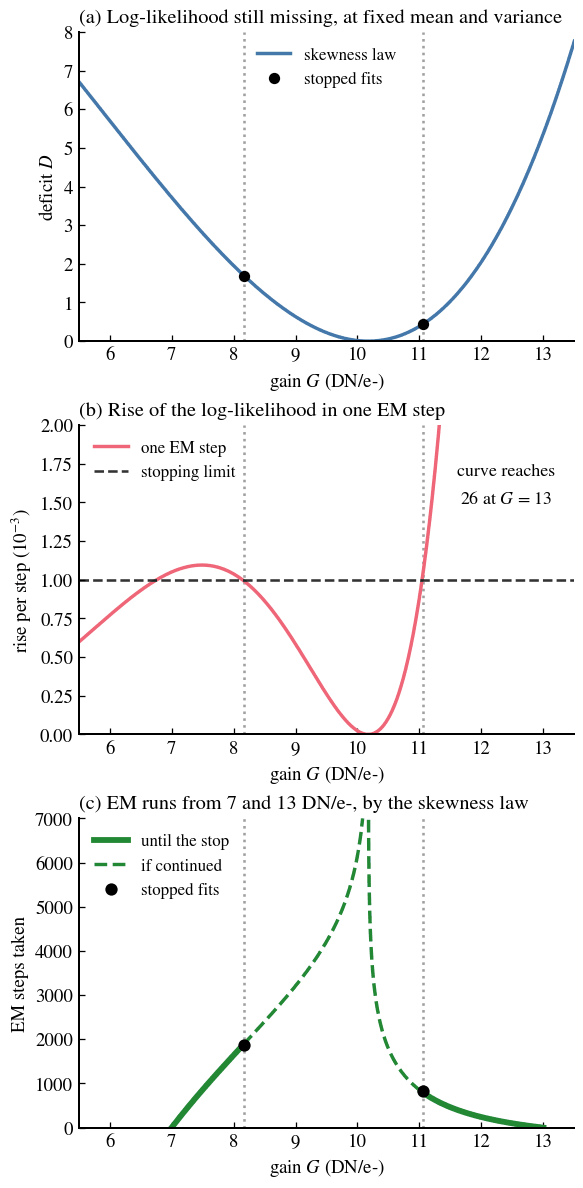

**(a), the black dots.** Two expectation-maximisation (EM) fits to the same 50 000 simulated samples of one pixel, with exposure, gain and read noise all free. Near the maximum, one standard error costs $D=0.5$. The right dot, at about 0.4, lies within that; the left, at 1.7, is roughly $\sqrt{2\times1.7}\approx1.8$ standard errors out. Neither fit looks absurd, yet they differ by almost 3 DN/e-.

**(b), the dashed line.** Both runs stopped where the red curve falls to this limit. The same rise per step leaves about four times more likelihood unclaimed on the left: a small step measures slowness as well as closeness.

**(b), the crossing near 6.7.** Left of it, the rule fails completely. A run starting at 6, with mean and variance already matched, would stop at once, although (a) shows $D$ near 6. At fixed mean and variance, skewness scales as $G^2$; at low gain it is so weak that EM recovers a shrinking fraction of a growing deficit.

**(c), the dashed branches.** To come within 0.4 DN/e- of the maximum, the left run needs some 3200 further steps, the right about 800. Continuing removes the dependence on the start, but not the statistical error of about 10 % in gain.